# Tapering the gap of a side-coupled Ge photodiode for uniform photocurrent

> My germanium diode is 40 µm long and lies beside a waveguide, separated from it by a gap that I can taper. It should absorb 99 percent of the incoming light, and every micrometre of it should deliver the same photocurrent. What absorption profile does that take, how much does it lower the peak current compared with a constant gap, and how do I shape the gap?

## Answer

For an absorbed fraction $\eta$ over a length $L$, the modal absorption must rise along the guide as

$$g(z)=\frac{\eta/L}{1-\eta z/L}.$$

A constant gap with the same $L$ and $\eta$ has a peak photocurrent per length that is larger by the factor $\ln[1/(1-\eta)]/\eta$, which is 4.65 for your diode. The gap cannot become negative, however. If the modal absorption at contact, $g_c$, satisfies $\ln[1/(1-\eta)]<g_cL<\eta/(1-\eta)$, the profile of Problem 4 takes the place of this one. The five problems below derive all of this in order.

**Conventions and premises.** $P(z)$ is the power in the waveguide, with $P(0)=P_0$, and the diode extends from $z=0$ to $z=L$. The coefficient $g$ refers to power, so the field amplitude decays at the rate $g/2$. Light passes once, in the forward direction. All power that leaves the guide is absorbed in the germanium at the same $z$. Absorption is linear, and each absorbed photon of energy $h\nu$ yields one collected electron of charge magnitude $q$. The photocurrent per length is then

$$j(z)=\frac{q}{h\nu}\,g(z)P(z).$$

### Problem 1: the profile

*Find $g(z)$ such that $j$ is constant and a fraction $\eta$ of the input is absorbed, with $0<\eta<1$.*

**Solution.** The power obeys $dP/dz=-gP$. Constant $j$ means that $gP=C$ is constant, so

$$P(z)=P_0-Cz .$$

The condition $P(L)=(1-\eta)P_0$ fixes $C=\eta P_0/L$. Hence

$$P(z)=P_0\left(1-\frac{\eta z}{L}\right),\qquad g(z)=\frac{C}{P(z)}=\frac{\eta/L}{1-\eta z/L},\qquad j_0=\frac{q}{h\nu}\,\frac{\eta P_0}{L}.$$

The absorption grows from $\eta/L$ at the input to $\eta/[(1-\eta)L]$ at the end. It rises by the factor $1/(1-\eta)$, the same factor by which the power falls.

### Problem 2: comparison with a constant gap

*A uniform absorber has the same $L$ and $\eta$. Find its peak photocurrent per length relative to $j_0$. Can any profile have a peak below $j_0$?*

**Solution.** A constant coefficient $\alpha$ gives $P=P_0e^{-\alpha z}$. From $e^{-\alpha L}=1-\eta$,

$$\alpha=\frac{\Lambda}{L},\qquad \Lambda=\ln\frac{1}{1-\eta}.$$

The current per length is largest at $z=0$, where it equals $(q/h\nu)\alpha P_0$. Therefore

$$\frac{j_{\text{peak}}}{j_0}=\frac{\alpha L}{\eta}=\frac{1}{\eta}\ln\frac{1}{1-\eta}.$$

For the second question, integrate $j$ over the diode. The total current is $q\eta P_0/(h\nu)$ for every profile that absorbs the fraction $\eta$, so the mean of $j$ is $j_0$. A maximum cannot lie below the mean, so no profile has a peak below $j_0$.

### Problem 3: from absorption to gap

*Let the modal absorption depend on the local gap $s$ as $g=g_c\,e^{-s/\ell}$, where $g_c$ is its value at contact, $s=0$. Find the taper $s(z)$ and the condition for it to exist along the whole diode.*

**Solution.** Solve the gap law for $s$ and insert the profile of Problem 1:

$$s(z)=\ell\ln\frac{g_c}{g(z)}=\ell\ln\left[\frac{g_cL}{\eta}\left(1-\frac{\eta z}{L}\right)\right].$$

Its slope is

$$\frac{ds}{dz}=-\ell\,\frac{\eta/L}{1-\eta z/L}=-\ell\,g(z),$$

so the gap closes ever more steeply. A gap must satisfy $s\ge0$, which means $g\le g_c$. Since $g$ is largest at $z=L$, the full taper exists if

$$g_cL\ \ge\ \frac{\eta}{1-\eta}.$$

### Problem 4: when the gap closes too early

*Now let $\Lambda<g_cL<\eta/(1-\eta)$. Find the profile with the lowest peak current that still absorbs the fraction $\eta$.*

**Solution.** Write $p=P/P_0$, and let $u$ be the largest permitted absorbed fraction per length, $gp\le u$. Together with $g\le g_c$ this gives

$$-\frac{dp}{dz}\le\min(u,\;g_cp).$$

The right-hand side is Lipschitz continuous in $p$. By the comparison theorem for first-order differential equations, the lowest $p(L)$ at given $u$ is reached when equality holds everywhere. Full contact along the diode would absorb more than $\eta$, because $g_cL>\Lambda$, so the sought $u$ is below $g_c$.

The best profile thus starts with constant current, $p=1-uz$ and $g=u/(1-uz)$. It reaches $g=g_c$ at

$$z_c=\frac1u-\frac1{g_c},\qquad p(z_c)=\frac{u}{g_c}.$$

From there on the gap stays closed and $p$ decays as $e^{-g_c(z-z_c)}$. With $x=g_c/u$, the transmitted fraction is

$$p(L)=\frac1x\,e^{\,x-1-g_cL}.$$

Setting this equal to $1-\eta$ and taking the logarithm gives

$$x-1-\ln x=g_cL-\Lambda .$$

The left side is zero at $x=1$ and increases for $x>1$, so there is one root $x>1$. At $x=1/(1-\eta)$ the left side equals $\eta/(1-\eta)-\Lambda$, which exceeds the right side. The root therefore satisfies $\ln x<\Lambda$, hence $x-1<g_cL$, and $z_c=(x-1)/g_c$ does lie inside the diode.

A smaller $u$ means a larger $x$ and more transmitted light. If $u$ is so small that contact is never reached, $p(L)=1-uL$ also rises as $u$ falls. The root therefore gives the lowest possible peak. The taper is

$$s(z)=\ell\ln[x(1-uz)]\quad(z\le z_c),\qquad s(z)=0\quad(z\ge z_c).$$

Relative to the constant gap, the peak current is lower by the factor $\Lambda/(uL)$.

### Problem 5: the germanium diode

*Apply the results to $L=$ 40 µm and $\eta=$ 99 percent, with 1 mW of input at a wavelength of 1310 nm. For the gap law, take the assumed model parameters $g_c=$ 0.5 µm⁻¹ and $\ell=$ 50 nm.*

**Solution.** The photon energy is 0.946 eV. It exceeds the direct gap of germanium, 0.8 eV at room temperature (compiled value, Waroquiers 2013), so direct transitions are energetically allowed.

**Without a limit on $g$.** Problem 1 requires the absorption to rise from 0.0248 µm⁻¹ to 2.48 µm⁻¹. The uniform current is $j_0=$ 26.2 µA/µm. A constant gap needs $\alpha=$ 0.115 µm⁻¹ and peaks at 122 µA/µm, which is 4.65 times as much. The total current is 1.05 mA in both cases.

**With the gap law.** Here $g_cL=$ 20, which lies between $\Lambda=$ 4.61 and $\eta/(1-\eta)=$ 99. The gap would have to become negative near the end, so Problem 4 applies. Its equation has the root $x=$ 19.36, which gives

- $u=g_c/x=$ 0.02583 µm⁻¹,
- contact at $z_c=$ 36.7 µm,
- a constant current of 27.3 µA/µm up to that point.

This plateau is 4.4 percent above $j_0$. The peak of the constant gap is still 4.46 times as high as the plateau.

Position $z$ runs along the diode in the plot of the photocurrent per length, for a constant gap and for the taper of Problem 4, with $L=$ 40 µm, $\eta=$ 99 percent, $g_c=$ 0.5 µm⁻¹ and 1 mW of input at 1310 nm. The constant gap concentrates the current near the input, whereas the taper keeps it flat up to the contact point $z_c$, behind which it decays.

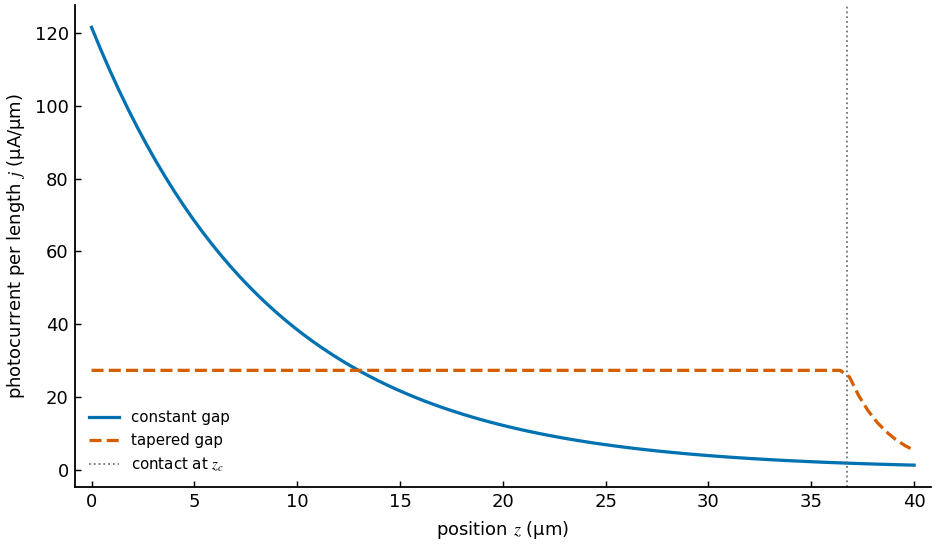

The taper to draw, for this model, is:

| $z$ (µm) | $P/P_0$ | $g$ (µm⁻¹) | gap $s$ (nm) |
|---|---|---|---|
| 0 | 1 | 0.0258 | 148 |
| 10 | 0.742 | 0.0348 | 133 |
| 20 | 0.483 | 0.0534 | 112 |
| 30 | 0.225 | 0.115 | 73.6 |
| 36.7 | 0.0517 | 0.5 | 0 |
| 40 | 0.0100 | 0.5 | 0 |

So start with a gap of 148 nm, close it logarithmically over the first 36.7 µm, and keep the last 3.28 µm in contact. The current per length is flat up to the contact point and decays exponentially behind it, and the diode absorbs the required 99 percent.